Dear colleague,

An interlayer of thickness $t$ between a metal and n-type silicon acts on the contact twice: it weakens the pinning of the Fermi level, which lowers the Schottky barrier if the depinned barrier is the lower one, and it forces the electrons to tunnel. The six problems below derive the thickness at which the two effects balance, then apply it to a silicon nitride interlayer.

**Conventions.** The barrier $\phi$ is an energy, measured from the Fermi level to the conduction band edge of the semiconductor at the interface. The elementary charge is $q>0$. The contact resistivity is $\rho_c=(dJ/dV)^{-1}$ at $V=0$, where $J$ is the current density. Thickness obeys $t\ge 0$.

## Problem 1. The flux over the barrier

Electrons in a single isotropic band of mass $m_R$ reach the interface without collisions and with Boltzmann occupation. None tunnels through the depletion layer. Each electron that arrives crosses the interlayer with probability $P=e^{-2\kappa t}$, the same for all of them. Find the current density $J_0$ that flows in one direction at zero bias.

**Solution.** Let $x$ point from the semiconductor to the metal. At the interface an electron of momentum $\mathbf p$ has the energy $\phi+p^2/2m_R$ above the Fermi level. With two spin states per phase-space volume $h^3$,

$$J_0=\frac{2qP}{h^3}\,e^{-\phi/k_BT}\int_{-\infty}^{\infty}\!dp_y\int_{-\infty}^{\infty}\!dp_z\int_0^{\infty}\!dp_x\,\frac{p_x}{m_R}\,e^{-p^2/2m_Rk_BT}.$$

The two transverse integrals together give $2\pi m_Rk_BT$. The integral over $p_x$, with its velocity factor, gives $k_BT$. Therefore

$$J_0=A^*T^2\,e^{-\phi/k_BT}\,e^{-2\kappa t},\qquad A^*=\frac{4\pi q m_Rk_B^2}{h^3}.$$

The barrier and the interlayer enter as a product of two exponentials, so their exponents add.

The Boltzmann premise can be checked afterwards. At an energy $\xi k_BT$ above the Fermi level the Boltzmann factor $e^{-\xi}$ exceeds the Fermi function $1/(e^{\xi}+1)$ by the fraction $e^{-\xi}$ of the latter. For all electrons counted here this fraction is at most $e^{-\phi/k_BT}$.

## Problem 2. From flux to contact resistivity

A small voltage $V$ raises the Fermi level of the semiconductor by $qV$ above that of the metal. Part of $V$ may fall across the interlayer and part across the depletion layer. Find $\rho_c$, and show that this division does not matter.

**Solution.** Let $J_m(V)$ be the magnitude of the current density carried by electrons going from metal to semiconductor. At each energy the two opposite flows share the same transmission, and their Boltzmann occupations differ by the factor $e^{qV/k_BT}$. The net current density, counted positive for electrons going into the metal, is

$$J(V)=J_m(V)\left(e^{qV/k_BT}-1\right).$$

The division of the voltage affects $J_m(V)$, because it changes the barrier under bias. Differentiation gives

$$\frac{dJ}{dV}=\frac{dJ_m}{dV}\left(e^{qV/k_BT}-1\right)+J_m\,\frac{q}{k_BT}\,e^{qV/k_BT}.$$

At $V=0$ the first term vanishes, and the division of the voltage vanishes with it. The two flows are equal there, $J_m(0)=J_0$, so

$$\rho_c=\frac{k_BT}{qJ_0}=\frac{k_B}{qA^*T}\,\exp\!\left(\frac{\phi}{k_BT}+2\kappa t\right).$$

## Problem 3. The optimum thickness

The part of the barrier that is due to pinning decays at a rate proportional to itself:

$$\frac{d\phi}{dt}=-\frac{\phi-\phi_\infty}{b},\qquad \phi(0)=\phi_\infty+\Delta.$$

The depinning length $b>0$, the tunnelling constant $\kappa>0$ and the energies $\phi_\infty$ and $\Delta$ do not depend on $t$. Find the thickness $t^*$ that makes $\rho_c$ least.

**Solution.** The barrier is $\phi(t)=\phi_\infty+\Delta e^{-t/b}$. The prefactor of $\rho_c$ and the term $\phi_\infty/k_BT$ are independent of $t$, so it suffices to minimise

$$F(t)=2\kappa t+\frac{\Delta}{k_BT}\,e^{-t/b}.$$

Its derivatives are

$$F'(t)=2\kappa-\frac{\Delta}{bk_BT}\,e^{-t/b},\qquad F''(t)=\frac{\Delta}{b^2k_BT}\,e^{-t/b}.$$

Take $\Delta>0$ first. Then $F''>0$, so $F'$ rises steadily from $F'(0)=2\kappa-\Delta/(bk_BT)$ towards $2\kappa$. Two cases follow.

- If $\Delta>2\kappa bk_BT$, then $F'(0)<0$. The slope crosses zero once, and this crossing is the minimum over all $t\ge0$.
- If $\Delta\le2\kappa bk_BT$, then $F'(t)>0$ for every $t>0$. The least resistivity is that of the bare contact.

For $\Delta\le0$ the slope is positive as well, and the second case applies. In the first case $F'(t^*)=0$ gives $e^{-t^*/b}=2\kappa bk_BT/\Delta$. Hence

$$\boxed{\,t^*=b\ln\frac{\Delta}{2\kappa bk_BT}\ \text{ if }\Delta>2\kappa bk_BT,\qquad t^*=0\ \text{ otherwise.}\,}$$

The condition $F'(t^*)=0$ can also be written $-d\phi/dt=2\kappa k_BT$. You should go on thickening the layer as long as each added unit of thickness lowers the barrier by more than $2\kappa k_BT$.

## Problem 4. What the optimum gains, and where the gain ends

Define two pure numbers,

$$\beta=2\kappa b,\qquad s=\frac{\Delta}{\beta k_BT},$$

and let $s>1$. Find (a) the barrier left at $t^*$, (b) the ratio $\rho_c(0)/\rho_c(t^*)$, and (c) the thickness $t_e>0$ at which the resistivity is back at its value without a layer.

**Solution.** (a) In these variables $t^*=b\ln s$ and $e^{-t^*/b}=1/s$. The barrier left is

$$\phi(t^*)=\phi_\infty+\frac{\Delta}{s}=\phi_\infty+\beta k_BT.$$

The residue of the pinning, $\beta k_BT$, does not depend on $\Delta$. A more strongly pinned contact needs a thicker layer and ends at the same barrier, if $\phi_\infty$, $b$ and $\kappa$ are the same.

(b) At the optimum $F(t^*)=\beta\ln s+\beta$, and without a layer $F(0)=\beta s$. The ratio is

$$\frac{\rho_c(0)}{\rho_c(t^*)}=\exp\left[\beta\,(s-1-\ln s)\right].$$

The bracket $s-1-\ln s$ is zero at $s=1$ and has the slope $1-1/s>0$ beyond it, so the ratio exceeds one for every $s>1$.

(c) With $x=t/b$ the condition $F(t)=F(0)$ reads

$$x=s\left(1-e^{-x}\right).$$

One solution is $x=0$. Because $F$ is convex, falls at first and rises without bound later, there is one further solution. Put $y=x-s$. Then $y=-s\,e^{-s}e^{-y}$, or

$$y\,e^{y}=-s\,e^{-s}.$$

The root $y=-s<-1$ is the trivial one, $x=0$. The other root lies above $-1$ and is the principal branch $W_0$ of the Lambert function, so

$$t_e=b\left[s+W_0\!\left(-s\,e^{-s}\right)\right].$$

Since $W_0$ is negative here, $t_e<bs=\Delta/(2\kappa k_BT)$. A layer thicker than $t_e$ makes the contact worse than no layer at all.

## Problem 5. Errors of thickness and changes of temperature

Again let $s>1$. (a) Your deposited layer has the thickness $t^*+bu$ instead of $t^*$. By what factor does $\rho_c$ rise? Is it better to err on the thick or on the thin side? (b) How does $t^*$ move when the temperature changes from $T$ to $T'$, with $\Delta$, $b$ and $\kappa$ held fixed and $s>1$ at both temperatures?

**Solution.** (a) Insert the thickness into $F$ and use $e^{-t^*/b}=1/s$:

$$F(t^*+bu)-F(t^*)=\beta u+\beta e^{-u}-\beta.$$

The factor is therefore

$$\frac{\rho_c(t^*+bu)}{\rho_c(t^*)}=e^{\beta g(u)},\qquad g(u)=u+e^{-u}-1.$$

For equal errors of either sign, with $u>0$,

$$g(-u)-g(u)=2\,(\sinh u-u)>0.$$

A layer too thin by $bu$ costs more than one too thick by $bu$, provided that the thin one still has $t^*-bu\ge0$.

If you tolerate a rise by a factor of two, the limits are the roots $u_-<0<u_+$ of $g(u)=(\ln 2)/\beta$. There are two, since $g$ is convex, has its minimum $g(0)=0$ and grows without bound on both sides. The lower root gives a possible thickness if $t^*+bu_-\ge0$.

(b) Temperature enters $t^*$ through the logarithm alone, so

$$t^*(T')-t^*(T)=-b\ln\frac{T'}{T}.$$

A warmer contact wants a thinner layer: thermal energy makes the barrier less costly, while the tunnelling exponent stays as it was.

## Problem 6. Silicon nitride on n-type silicon

Take a model silicon nitride interlayer on n-type silicon at 300 K. The band gap of silicon is 1.12 eV (compiled value at 300 K, Wing 2021). The other parameters are assumed:

- without a layer, the Fermi level is pinned at the fraction 0.35 of the gap above the valence band edge;
- the fully depinned barrier is $\phi_\infty=$ 0.25 eV;
- the depinning length is $b=$ 0.3 nm;
- the conduction band edge of the nitride lies $U=$ 2.0 eV above that of silicon, and the tunnelling mass is 0.4 $m_e$;
- the mass in the Richardson constant is $m_R=$ 1.0 $m_e$.

The interlayer is a rectangular tunnel barrier, and all emitted electrons are given the decay constant of the band edge, $\kappa=\sqrt{2m_tU}/\hbar$. Find the optimum thickness, the gain, the window for a factor of two, and the shift of the optimum at 350 K. Then decide whether a second contact, with an assumed $\Delta=$ 0.05 eV and otherwise equal parameters, should receive a layer.

**Solution.** *Inputs to the formula.* The bare barrier is the part of the gap above the pinned Fermi level, $\phi(0)=$ 0.728 eV. Subtracting $\phi_\infty$ leaves $\Delta=$ 0.478 eV. The tunnelling constant is $\kappa=$ 4.58 nm⁻¹, which gives $\beta=2\kappa b=$ 2.75.

*Condition.* The threshold is $2\kappa bk_BT=$ 0.0711 eV. The pinning energy $\Delta$ exceeds it by the factor $s=$ 6.73, so a layer pays.

*Optimum.* The result of Problem 3 gives

$$t^*=b\ln s,$$

which is 0.572 nm. At this thickness the barrier has fallen to 0.321 eV, and the interlayer transmits the fraction 0.00530 of the electrons.

*Gain.* The lower barrier multiplies the thermionic flux by 6.85 × 10⁶. Tunnelling divides it by 189. The contact resistivity falls by the quotient of the two, a factor of 3.63 × 10⁴.

*Window and end of the gain.* The roots of Problem 5 are $u_-=$ −0.635 and $u_+=$ 0.805. With $A^*=$ 120 A cm⁻² K⁻² the model gives these values:

| Layer | $t$ (nm) | $\phi$ (eV) | $\rho_c$ (Ω cm²) |
|---|---|---|---|
| none | 0 | 0.728 | 4060 |
| thin limit | 0.381 | 0.384 | 0.223 |
| optimum | 0.572 | 0.321 | 0.112 |
| thick limit | 0.813 | 0.282 | 0.223 |
| end of gain, $t_e$ | 2.02 | 0.251 | 4060 |

The window reaches 0.191 nm below the optimum and 0.242 nm above it. If your thickness control is symmetric, aim at the middle of the window, 0.597 nm, which lies on the thick side of $t^*$.

*Check of the premise.* The barrier stays above $\phi_\infty$ at every thickness. The excess of the Boltzmann factor over the Fermi function is thus at most the fraction $e^{-\phi_\infty/k_BT}=$ 6.31 × 10⁻⁵.

*Temperature.* At 350 K the optimum moves by −0.0462 nm, with $\Delta$, $b$ and $\kappa$ held fixed.

*The second contact.* Its $\Delta$ of 0.05 eV lies below the threshold of 0.0711 eV. The second case of Problem 3 applies: $t^*=0$, and any layer of this model nitride raises the contact resistivity.

The two cases of Problem 3 are illustrated by plotting $\rho_c$ against $t$ for both contacts, at 300 K with $\phi_\infty=$ 0.25 eV, $b=$ 0.3 nm and $\kappa=$ 4.58 nm⁻¹ held fixed. For the first contact the resistivity falls to its minimum at $t^*$, then rises and regains its value without a layer at $t_e=$ 2.02 nm. For the second it rises from the start.

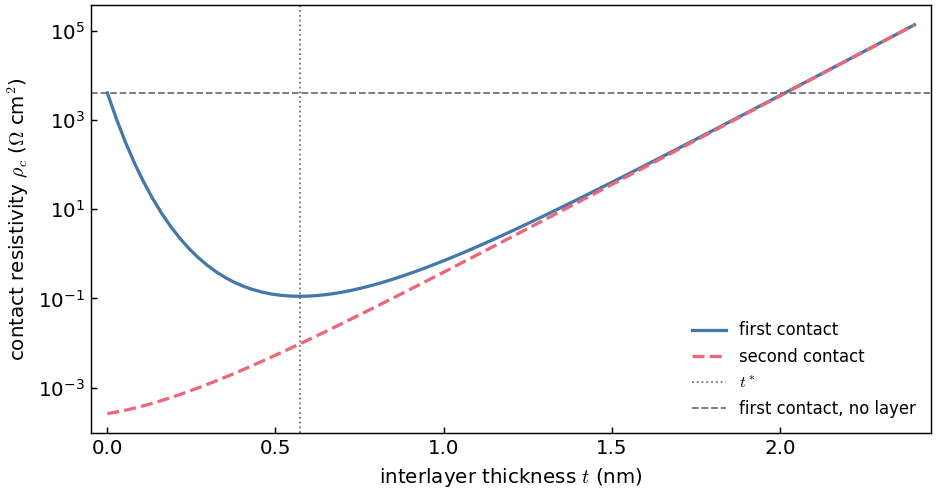

These thicknesses and resistivities belong to the model, since they rest on the assumed parameters. To transfer the result to your own stack, replace $\Delta$, $b$ and $\kappa$ by values found for it, test $\Delta>2\kappa bk_BT$ first, and then take the logarithm.